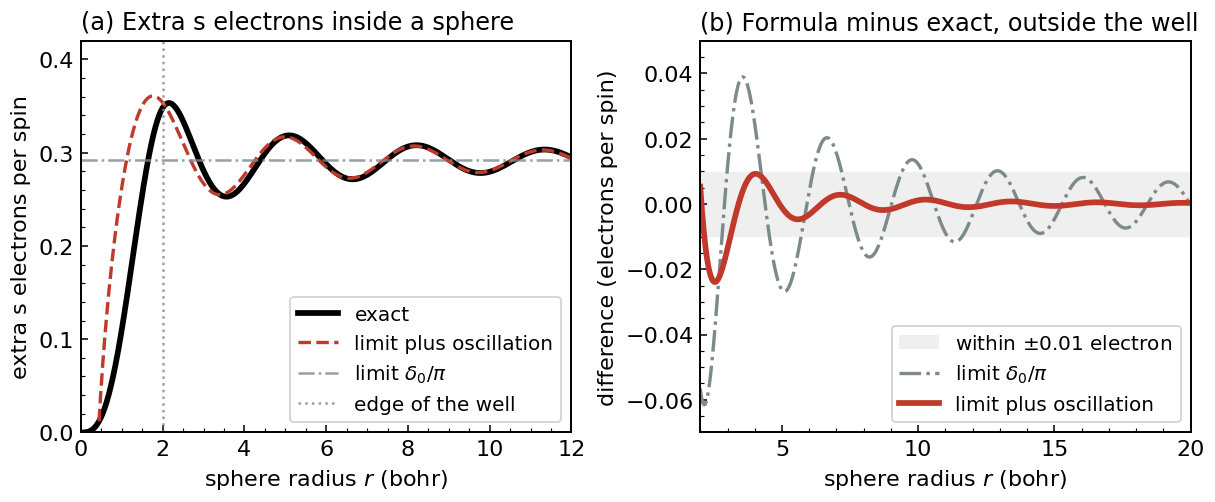

An attractive spherical well, 2 bohr in radius, sits in a gas of independent electrons filled up to a fixed wavenumber $k_F$. The black curve in panel (a) counts the extra s electrons of one spin within radius $r$, including one bound electron.

**The plateau.** Outside the well, each s wave of wavenumber $k$ changes from $\sin kr$ to $\sin(kr+\delta_0)$, where $\delta_0(k)$ is the phase shift. In a large box with its wall at $R$, levels obey $kR+\delta_0=n\pi$, so each moves down by a fraction $\delta_0/\pi$ of the level spacing. Averaged over wall positions, that fraction of a level is gained below $k_F$. Multiply the height of the dash-dotted line in (a) by $\pi$ to get $\delta_0(k_F)$; its sine is 0.79.

**The ripple.** With and without the well, the full set of states, bound and free, filled and empty, is complete. Summed over all of them, the density does not change. The extra filled density is therefore minus the change in the empty states:

$$\frac{dq}{dr}=-\frac{2}{\pi}\int_{k_F}^{\infty}\sin\delta_0\,\sin(2kr+\delta_0)\,dk .$$

At large $r$ the integrand oscillates rapidly in $k$ and cancels, except at the sharp lower limit. Integrating that edge term over $r$ gives

$$q(r)\approx\frac{\delta_0}{\pi}-\frac{\sin\delta_0\,\sin(2k_Fr+\delta_0)}{2\pi k_F r},$$

with $\delta_0$ taken at $k_F$. This is the red dashed curve. Its maxima lie about $\pi/k_F$ apart; the spacing of the black maxima beyond 4 bohr confirms $k_F=1$ per bohr.

The bound state leaves no separate term, although about 0.15 of its electron lies beyond 4 bohr. By the same completeness, the density change of the filled band is minus the bound density, minus the change in the empty states. Adding the bound electron cancels the first part at every radius and leaves only the integral above.

**Where each formula suffices.** Allow an error of 0.01 electron, the grey band in (b).

- *Plateau alone.* The error is the ripple, of amplitude $0.79/(2\pi r)\approx0.126/r$. It drops to 0.01 near $r=13$ bohr, where a grey crest just reaches the band's edge.
- *Plateau plus ripple.* The next edge term falls as $1/r^2$. Compare the red crests near 4 and 7 bohr: their heights follow this law. The curve stays in the band from just beyond 3 bohr, about one bohr outside the well. Its brief stay in the band at 2 bohr is only a crossing of the two curves in (a).

Inside the well the formula has no basis, since the waves there are not phase-shifted free waves. The true count starts as $r^3$, while the ripple term grows as $1/r$ towards the centre.

A stricter tolerance separates the two further. For 0.001 electron, the plateau alone needs $r\approx126$ bohr. The red error, about 0.009 at 4 bohr, must fall ninefold, which takes three times the distance: 12 bohr.